\section{Bayesian threshold for adding an interface layer}

An optical model of a titanium nitride film may include a surface oxide of unknown thickness or leave it out. Let $M_0$ be the model without the oxide and $M_1$ the model with it. The extra parameter lets $M_1$ fit the data at least as well as $M_0$, so the decision needs a measure that charges for the added freedom. The ratio of the two marginal likelihoods is such a measure. For a linear Gaussian measurement it leads to a threshold on the estimated thickness, expressed through the standard error and the width of the thickness prior.

\subsection{Premises and conventions}

Let $y$ be the column vector of $N$ residuals, each defined as the measured signal minus the signal calculated for the nominal film without oxide. The signals are dimensionless. The premises are as follows.

\begin{enumerate}
\item The response is linear over the whole range of thickness considered:
\begin{equation}
y = a\,t + b\,u + \varepsilon .
\label{eq:linear}
\end{equation}
Here $t$ is the oxide thickness and $u$ is the deviation of the nitride thickness from its nominal value. The known vectors $a\neq 0$ and $b$ hold the sensitivities of the signals to $t$ and $u$.
\item The noise $\varepsilon$ is Gaussian with mean zero and covariance $\sigma^2 I$, where $\sigma>0$ is known.
\item In both models $u$ has the same Gaussian prior, with mean zero and standard deviation $\tau$. It is independent of $\varepsilon$ and, in $M_1$, of $t$.
\item In $M_0$ the oxide thickness is $t=0$. In $M_1$ its prior is uniform, with density $1/W$ on $0\le t\le W$ and zero elsewhere.
\item The two models have equal prior probabilities, unless other odds are stated.
\end{enumerate}

The symbol $\ln$ denotes the natural logarithm. The standard normal distribution function is
\begin{equation}
\Phi(x)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{x}e^{-v^2/2}\,dv
=\frac12\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right].
\label{eq:phi}
\end{equation}

\subsection{Removing the uncertain film thickness}

For fixed $t$, the vector $y-at=bu+\varepsilon$ is a sum of independent Gaussian vectors with mean zero. It is therefore Gaussian with mean zero, and its covariance is the sum of the two covariances,
\begin{equation}
C=\sigma^2 I+\tau^2 b\,b^{\mathsf T}.
\label{eq:covariance}
\end{equation}
For any nonzero vector $q$, one has $q^{\mathsf T}Cq\ge\sigma^2q^{\mathsf T}q>0$, so $C$ can be inverted. The likelihood of $t$, after integration over $u$, is
\begin{equation}
L(t)=K\exp\left[-\tfrac12(y-at)^{\mathsf T}C^{-1}(y-at)\right],
\label{eq:likelihood}
\end{equation}
where $K$ is independent of $t$ and common to both models.

The inverse can be written explicitly. Define
\begin{equation}
\kappa=\frac{\tau^2}{\sigma^2+\tau^2b^{\mathsf T}b},
\qquad
C^{-1}=\frac{1}{\sigma^2}\left(I-\kappa\,b\,b^{\mathsf T}\right).
\label{eq:inverse}
\end{equation}
Multiplication by $C$ verifies this form:
\begin{equation}
C\,C^{-1}=I+\frac{b\,b^{\mathsf T}}{\sigma^2}
\left[\tau^2-\kappa\left(\sigma^2+\tau^2b^{\mathsf T}b\right)\right]=I .
\end{equation}

The exponent in \eqref{eq:likelihood} is quadratic in $t$. Let
\begin{equation}
s^{-2}=a^{\mathsf T}C^{-1}a,\qquad
\hat t=s^2\,a^{\mathsf T}C^{-1}y .
\label{eq:estimate}
\end{equation}
Expanding and completing the square gives
\begin{align}
(y-at)^{\mathsf T}C^{-1}(y-at)
&=y^{\mathsf T}C^{-1}y-\frac{2t\hat t}{s^2}+\frac{t^2}{s^2}\nonumber\\
&=\chi^2_{\min}+\frac{(t-\hat t)^2}{s^2},
\label{eq:square}
\end{align}
with $\chi^2_{\min}=y^{\mathsf T}C^{-1}y-\hat t^{\,2}/s^2$. Thus $\hat t$ maximises the likelihood when $t$ is allowed to take any real value, and $s$ is its standard error, including the uncertainty of $u$. Substitution of \eqref{eq:inverse} yields the working formulas
\begin{align}
s^2&=\frac{\sigma^2}{a^{\mathsf T}a-\kappa(a^{\mathsf T}b)^2},
\label{eq:error}\\
\hat t&=\frac{a^{\mathsf T}y-\kappa(a^{\mathsf T}b)(b^{\mathsf T}y)}
{a^{\mathsf T}a-\kappa(a^{\mathsf T}b)^2}.
\label{eq:that}
\end{align}
Since $\kappa\ge0$, the uncertainty of $u$ cannot make $s$ smaller than its value $\sigma/\sqrt{a^{\mathsf T}a}$ at $\tau=0$.

\subsection{The Bayes factor}

The marginal likelihood of a model is its likelihood averaged over the prior of its parameters. The average over $u$ is already contained in $L(t)$. What remains is
\begin{equation}
Z_0=L(0),\qquad Z_1=\frac1W\int_0^W L(t)\,dt .
\label{eq:evidence}
\end{equation}
The Bayes factor for including the layer is $B=Z_1/Z_0$. From \eqref{eq:square},
\begin{equation}
\frac{L(t)}{L(0)}=\exp\left(\frac{t\hat t}{s^2}-\frac{t^2}{2s^2}\right).
\end{equation}
Measure all thicknesses in units of the standard error:
\begin{equation}
z=\frac{\hat t}{s},\qquad w=\frac Ws,\qquad x=\frac ts .
\end{equation}
Then $dt=s\,dx$, and the Bayes factor becomes
\begin{equation}
B(z)=\frac1w\int_0^w\exp\left(zx-\frac{x^2}{2}\right)dx .
\label{eq:average}
\end{equation}
Using $zx-x^2/2=z^2/2-(x-z)^2/2$ and the definition of $\Phi$, one obtains
\begin{align}
B(z)&=B_0(z)\,G(z),\label{eq:exact}\\
B_0(z)&=\frac{\sqrt{2\pi}}{w}\,e^{z^2/2}
=\sqrt{2\pi}\,\frac sW\exp\left(\frac{\hat t^{\,2}}{2s^2}\right),
\label{eq:bzero}\\
G(z)&=\Phi(w-z)-\Phi(-z)=\Phi(z)+\Phi(w-z)-1 .
\label{eq:coverage}
\end{align}

The factor $G$ is the fraction of the area under the Gaussian likelihood peak that lies inside the prior interval. It is less than 1, because the peak has tails outside every finite interval. If the peak lies many standard errors from both ends, so that $z\to\infty$ and $w-z\to\infty$, then $G\to1$ and
\begin{equation}
B\simeq\sqrt{2\pi}\,\frac sW\exp\left(\frac{\hat t^{\,2}}{2s^2}\right).
\label{eq:covered}
\end{equation}
The relative difference between the two sides, referred to the right-hand side, is $1-G$.

Equation \eqref{eq:covered} has two factors. The exponential is the likelihood ratio $L(\hat t)/L(0)$, which measures the improvement of the best fit. The factor $\sqrt{2\pi}\,s/W$ compares the effective width of the likelihood peak with the width of the prior. When it is below 1, it penalises the layer for the part of the prior range that the data reject.

\subsection{From the Bayes factor to a threshold}

Bayes' theorem gives the posterior odds of $M_1$ against $M_0$ as the prior odds times $B$. With equal prior probabilities,
\begin{equation}
P(M_1\mid y)=\frac{B}{1+B},
\label{eq:posterior}
\end{equation}
so the layer is favoured, in the sense that its model has posterior probability above one half, if and only if $B>1$.

This condition defines a single threshold for $z$. Differentiation of \eqref{eq:average} gives
\begin{equation}
\frac{dB}{dz}=\frac1w\int_0^w x\exp\left(zx-\frac{x^2}{2}\right)dx>0 ,
\end{equation}
so $B$ increases with $z$. At $z=0$ the integrand in \eqref{eq:average} is below 1 for $x>0$, hence $B(0)<1$. For $z>0$, keeping the upper half of the integration range gives
\begin{equation}
B(z)\ge\tfrac12\exp\left(\frac{zw}{2}-\frac{w^2}{2}\right),
\end{equation}
which grows without bound as $z\to\infty$. By continuity there is one value $z_*>0$ with $B(z_*)=1$. The layer is favoured if and only if $\hat t>s z_*$. In particular, a negative estimate never favours it.

A closed expression follows from the covered-peak formula. Suppose $w>\sqrt{2\pi}$ and set $B_0(z_0)=1$ with $z_0>0$:
\begin{equation}
z_0=\sqrt{2\ln\frac{w}{\sqrt{2\pi}}}
=\sqrt{2\ln\frac{W}{s\sqrt{2\pi}}} .
\label{eq:zzero}
\end{equation}
For a peak well inside the prior interval, the criterion is therefore
\begin{equation}
\boxed{\;\hat t>s\sqrt{2\ln\frac{W}{s\sqrt{2\pi}}}\;}
\label{eq:threshold}
\end{equation}
Because $G<1$, one has $B(z_0)=G(z_0)<1$, and hence $z_*>z_0$. The inequality \eqref{eq:threshold} is thus a necessary condition for favouring the layer even when the ends of the prior interval are taken into account. It becomes sufficient as well when $G$ is replaced by 1.

\subsection{Bounding the effect of the prior's ends}

The distance between $z_0$ and $z_*$ can be bounded. The derivative of \eqref{eq:coverage} is
\begin{equation}
\frac{dG}{dz}=\frac{1}{\sqrt{2\pi}}
\left[e^{-z^2/2}-e^{-(w-z)^2/2}\right],
\end{equation}
which is positive for $z<w/2$ and negative for $z>w/2$. Moreover, $G(z)=G(w-z)$. If $z_0\le w/2$, it follows that $G(z)\ge G(z_0)$ throughout $z_0\le z\le w-z_0$. Define
\begin{equation}
z_1=\sqrt{z_0^2-2\ln G(z_0)} .
\label{eq:zone}
\end{equation}
Since $G(z_0)<1$, this gives $z_1>z_0$. If also $z_1\le w-z_0$, then
\begin{equation}
B(z_1)=e^{(z_1^2-z_0^2)/2}G(z_1)
=\frac{G(z_1)}{G(z_0)}\ge1 .
\end{equation}
The monotonic increase of $B$ then places the threshold in the interval
\begin{equation}
z_0<z_*\le z_1 .
\label{eq:bracket}
\end{equation}
As $w\to\infty$, $z_0$ grows as the square root of a logarithm, so $z_0\to\infty$ and $w-z_0\to\infty$. Consequently $G(z_0)\to1$, the condition $z_1\le w-z_0$ is met for sufficiently large $w$, and $z_1-z_0\to0$. This proves that the closed threshold approaches the threshold of the bounded prior in that limit.

\subsection{Consequences for a measurement}

\paragraph{Required improvement of fit.}
By \eqref{eq:square}, the reduction of the quadratic misfit on going from $t=0$ to $t=\hat t$ is $\Delta\chi^2=\hat t^{\,2}/s^2$. For positive $\hat t$, the covered-peak criterion can be written as
\begin{equation}
\Delta\chi^2>2\ln\frac{W}{s\sqrt{2\pi}} .
\label{eq:chisquare}
\end{equation}
Doubling $W$ raises the required reduction by $2\ln2$. At fixed $\hat t/s$, widening the prior lowers $B_0$ in proportion to $1/W$. The prior range is part of the decision and has to be reported with it.

\paragraph{Effect of precision.}
Let $t_0=sz_0$ be the threshold in thickness. At fixed $W$, equation \eqref{eq:zzero} gives $dz_0/ds=-1/(sz_0)$, and therefore
\begin{equation}
\frac{dt_0}{ds}=z_0-\frac1{z_0} .
\label{eq:precision}
\end{equation}
For $z_0>1$, a smaller standard error lowers the thickness threshold, although it raises the number of standard errors demanded. If $m$ independent repetitions reduce the error according to $s=s_1/\sqrt m$, then
\begin{equation}
z_0^2=\ln m+2\ln\frac{W}{s_1\sqrt{2\pi}},
\qquad t_0=\frac{s_1z_0}{\sqrt m}.
\end{equation}
Here $z_0$ grows with $m$, while $t_0$ tends to zero as $m\to\infty$.

\paragraph{Unequal prior odds.}
Let $\rho=P(M_1)/P(M_0)$ be the prior odds. The layer is favoured if $\rho B>1$. For a covered peak and $w>\rho\sqrt{2\pi}$, the threshold becomes
\begin{equation}
\hat t>s\sqrt{2\ln\frac{W}{\rho s\sqrt{2\pi}}} .
\end{equation}

\paragraph{Decision probabilities.}
Consider repeated draws of $u$ and $\varepsilon$ from their stated distributions at a fixed true thickness $t$. The estimate \eqref{eq:estimate} is linear in $y$. It is Gaussian with mean $t$ and variance
\begin{equation}
s^4a^{\mathsf T}C^{-1}C\,C^{-1}a=s^2 .
\end{equation}
The probability that the layer is favoured is therefore
\begin{equation}
P(\hat t>sz_*\mid t)=\Phi\left(\frac ts-z_*\right).
\label{eq:power}
\end{equation}
At $t=0$ this is the probability $\Phi(-z_*)$ of adding an absent layer. At $t=sz_*$ it equals one half.

\subsection{Numerical illustration: surface oxide on a titanium nitride film}

Take a model system in which the ellipsometric signal $\cos2\Psi$ is recorded at three wavelengths. The angle $\Psi$ is defined by $\tan\Psi=|r_p/r_s|$, where $r_p$ and $r_s$ are the reflection amplitudes for the two linear polarisations parallel and perpendicular to the plane of incidence. The sensitivities in the table are assumed, and the residuals are given for the illustration.

\begin{center}
\begin{tabular}{cccc}
Signal & $a_i$ (nm$^{-1}$), assumed & $b_i$ (nm$^{-1}$), assumed & $y_i$, given\\
\hline
1 & 0.020 & 0.010 & 0.012\\
2 & 0.030 & 0.008 & 0.018\\
3 & 0.025 & 0.002 & 0.013
\end{tabular}
\end{center}

The noise is assumed to be $\sigma=$ 0.006, the standard deviation of the nitride thickness $\tau=$ 1.0 nm, and the prior width of the oxide thickness $W=$ 4.0 nm. The linear response is assumed to hold over this whole width. The results below belong to this model system.

Equations \eqref{eq:error} and \eqref{eq:that} give
\begin{equation}
s=0.219\ \mathrm{nm},\qquad
\hat t=0.546\ \mathrm{nm},\qquad
z=2.49.
\end{equation}
The scaled prior width is $w=$ 18.2. The closed threshold \eqref{eq:zzero} and the upper bound \eqref{eq:zone} are
\begin{equation}
z_0=1.992,\qquad z_1=2.004.
\end{equation}
The condition $z_1\le w-z_0$ is satisfied. Solving $B(z_*)=1$ numerically gives $z_*=$ 2.004, inside the predicted interval. In thickness, the closed threshold is 0.437 nm, and the threshold with the ends of the prior included is 0.440 nm. The estimated thickness exceeds both.

The covered-peak Bayes factor is $B_0=$ 3.04. With the coverage factor $G=$ 0.9936, the Bayes factor is $B=$ 3.02, so \eqref{eq:posterior} assigns the oxide model a posterior probability of 75.1\%. The layer is favoured for the stated prior.

The dependence on this prior can be made explicit. Since $B<B_0$, the same $\hat t$ and $s$ cannot favour the layer if
\begin{equation}
W\ge\sqrt{2\pi}\,s\,e^{z^2/2}=12.2\ \mathrm{nm},
\end{equation}
provided that the linear response is assumed to extend over the wider interval. For the original width, \eqref{eq:power} gives a probability of 2.26\% for adding an absent oxide. At a true thickness of $s(z_*+2)=$ 0.878 nm, the probability of favouring the oxide is $\Phi(2)=$ 97.7\%.

The plot below shows the thickness thresholds $sz_*$ and $sz_0$ against the prior width $W$, with the standard error held at $s=$ 0.219 nm and the linear response assumed to hold over each width. The closed form lies well below the full threshold when the prior is only a few standard errors wide, and the two curves merge as $W$ grows. Both rise slowly and cross the estimate $\hat t=$ 0.546 nm near $W=$ 12 nm, beyond which the same data no longer favour the layer.

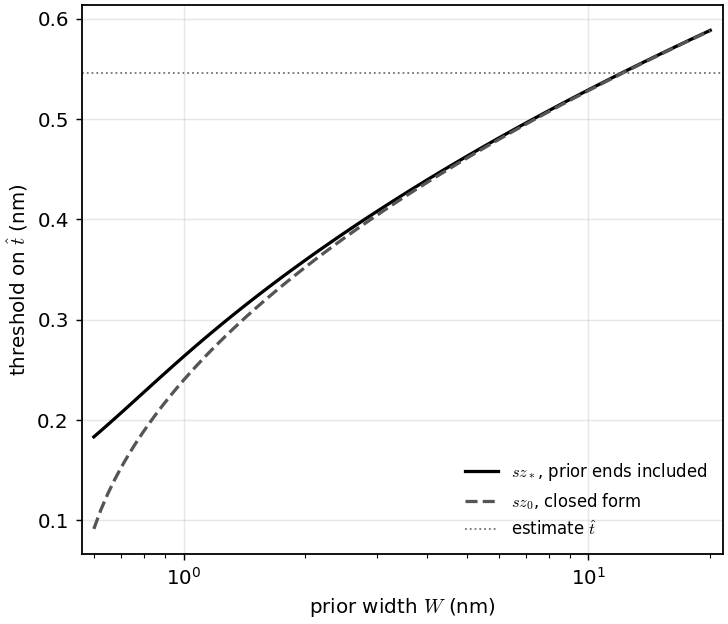

